# Clear time of a non-uniform deposit from two numbers

Dear colleague,

Take an empty rectangular chamber in which the fluorine density is uniform and the fluorine supply, the reaction velocity and the loss conductance are constant, and neglect the fluorine stored in the gas. The clear time then depends on the thickness map through two numbers: the total film volume $V$, and the greatest depth $h_{\max}$ at which film lies below the gas. In a corner this depth exceeds the thickness measured on the walls. Here is the matter as a problem with its solution.

## Problem

An empty rectangular chamber measures 2.4 m × 2.2 m × 0.25 m inside. All six walls carry amorphous silicon of thickness $h_0$ = 0.8 µm, except near the eight vertices. There, each of the three meeting walls has a square of side $b$ = 10 cm, with one corner at the vertex, on which the thickness is $h_c$ = 6 µm. Thicknesses are measured normal to the wall.

A remote source supplies fluorine atoms at the constant rate $G$ = 1.5 × 10²² s⁻¹, starting at $t=0$ in a chamber free of fluorine atoms. The model has these further parameters, all assumed:

- atom density of the film: $N$ = 5 × 10²² cm⁻³;
- reaction velocity: $k$ = 2 m/s, so that a film surface consumes $kn$ fluorine atoms per area and time at the gas density $n$ of fluorine atoms;
- loss conductance: $L$ = 2 m³/s, so that pumping and wall recombination together remove $Ln$ atoms per time.

The density $n$ is uniform in the chamber, and $k$, $L$ and the gas volume $V_g$ are constant. Silicon leaves as SiF₄ alone, which takes $\nu=4$ fluorine atoms per silicon atom. When is the last film gone? How long would the clean take if the same silicon were spread evenly over the walls?

## Solution

**1. How deep the etch has gone.** Removing a film layer of unit area and thickness $ds$ takes $\nu N\,ds$ fluorine atoms. The surface receives $kn\,dt$ of them for this purpose, so it recedes along its normal by

$$ds=\frac{k\,n}{\nu N}\,dt .$$

The speed is the same on every exposed film surface. At time $t$ the etch has therefore removed all film that lay within the distance $s(t)$ of the initial gas space. The straight line from a film point to the nearest gas point stays inside the chamber, because a rectangular box is convex. The last film point goes when $s=h_{\max}$, the greatest such distance. This fixes the fluorine exposure needed:

$$\int_0^{t_{\rm end}} n\,dt=\frac{\nu N h_{\max}}{k}.$$

**2. Where the fluorine goes.** Let $A(t)$ be the exposed film area. The balance of fluorine atoms in the gas is

$$V_g\frac{dn}{dt}=G-Ln-kA\,n .$$

Integrate it from $0$ to $t_{\rm end}$. The film loses the volume $A\,ds$ in each step, so $\int kAn\,dt=\nu N\int A\,ds=\nu N V$, whatever the shape of the deposit. With the exposure from step 1,

$$G\,t_{\rm end}=\nu N\left(V+\frac{L\,h_{\max}}{k}\right)+V_g\,n(t_{\rm end}).$$

The last term is the fluorine stored in the gas. The balance gives $dn/dt<0$ whenever $n>G/L$, so a density that starts at zero never exceeds $G/L$. Storage thus adds at most $V_g/L$ to the clear time. Without it,

$$\boxed{\,t_{\rm end}=\frac{\nu N}{G}\left(V+\frac{L\,h_{\max}}{k}\right)}$$

The area history $A(t)$ has dropped out. Two deposits with equal $V$ and equal $h_{\max}$ have the same $t_{\rm end}$.

**3. The film volume.** The total wall area is $A_w$ = 12.9 m². The thick squares cover $A_c=8\cdot 3\,b^2$ = 0.240 m², which leaves $A_0=A_w-A_c$ = 12.6 m² for the thin film. Hence

$$V=A_0h_0+A_ch_c ,$$

which is 10.1 cm³ + 1.44 cm³ = 11.5 cm³.

This sum counts the strips along the chamber edges twice, where the films of two walls overlap. The edges have the total length 19.4 m, and the cross-section of a strip is at most $h_c^2$. The excess is at most 6.98 × 10⁻⁴ cm³, and it lengthens $t_{\rm end}$ by at most 0.00931 s.

**4. The greatest depth.** Put the origin at a vertex, with the axes along the three edges. Near it the gas fills $x,y,z>h_c$. The gas point nearest to the vertex is the limiting point $(h_c,h_c,h_c)$, so the vertex lies at the depth

$$h_{\max}=\sqrt{h_c^2+h_c^2+h_c^2}=\sqrt3\,h_c ,$$

which is 10.4 µm. No film point lies deeper: from any point of the chamber, a shift of each coordinate by at most $h_c$ leads to the gas or its boundary.

**5. The clear time.** The fluorine demand per film volume is $\nu N$ = 2.00 × 10²⁹ m⁻³. The loss term is equivalent to an extra film volume:

$$\frac{L\,h_{\max}}{k}=\frac{(\mathrm{m^3/s})\,\mathrm{m}}{\mathrm{m/s}}=\mathrm{m^3}\quad\text{in units},$$

and its value is 10.4 cm³. The two parts of the clear time are

- film: $\nu NV/G$ = 154 s;
- loss: $\nu NLh_{\max}/(kG)$ = 139 s.

Together, **$t_{\rm end}$ = 292 s**. With $V_g$ = 1.32 m³, storage adds at most $V_g/L$ = 0.660 s. Of the fluorine supplied during $t_{\rm end}$, the film consumes the share $V/(V+Lh_{\max}/k)$ = 52.6 %.

**6. The same silicon, evenly spread.** The uniform thickness would be $V/A_w$ = 0.897 µm, and the depth at a vertex $\sqrt3\,V/A_w$ = 1.55 µm. The film part of the time stays the same, while the loss part falls to 20.7 s. The clean would take 175 s. The heavy corners therefore cost 118 s, although the silicon volume is the same in both cases.

## Check by stages

You can recover the result by following the etch depth. Without storage the balance gives $n=G/(L+kA)$, and a stage in which the depth grows by $\Delta s$ at constant area lasts

$$\Delta t=\frac{\nu N\,\Delta s}{k\,n}.$$

Use the same flat wall areas as in the sum for $V$, and leave out the area of the small residues along edges and at vertices:

| Etch depth | Flat film area (m²) | $n$ (m⁻³) | Duration (s) |
|---|---:|---:|---:|
| $0$ to $h_0$ | 12.9 | 5.41 × 10²⁰ | 148 |
| $h_0$ to $h_c$ | 0.240 | 6.05 × 10²¹ | 86.0 |
| $h_c$ to $\sqrt3\,h_c$ | 0 | 7.50 × 10²¹ | 58.6 |

The durations add up to 292 s, in agreement with the boxed formula.

The plot below shows the etch depth $s(t)$ without storage, for the parameters of the problem and the flat film areas of the table. The depth grows slowly until it reaches $h_0$ at 148 s, and much faster once the thin film is gone. It passes $h_c$ at 234 s, but the curve must go on to $\sqrt3\,h_c$ = 10.4 µm, at its upper end, before the vertices are clean.

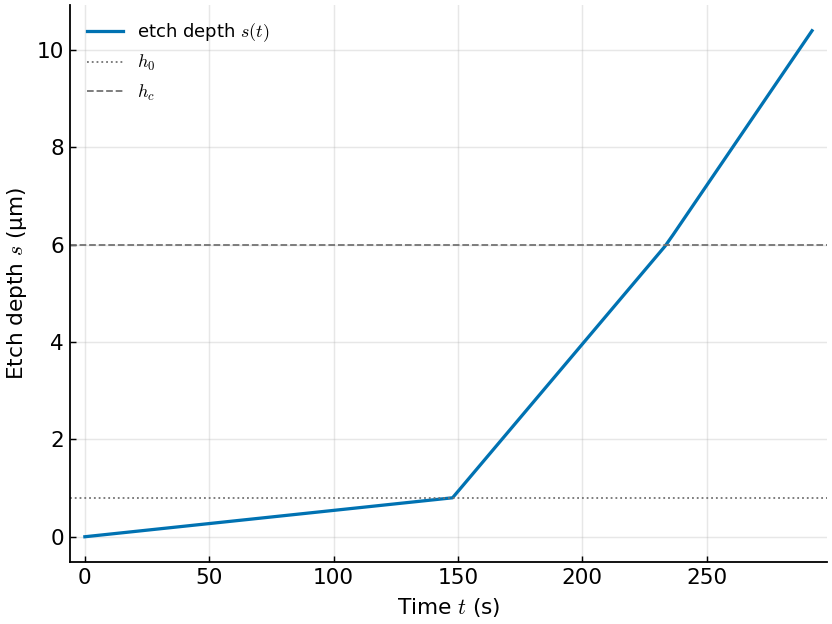

The last row shows what the corner geometry does. If you inserted the wall thickness $h_c$ for $h_{\max}$, you would stop 58.6 s too early by this count: the flat films would be gone, but silicon would remain at the vertices. For a thickness map under these premises, then, add up the volume, and find the film point farthest from the gas.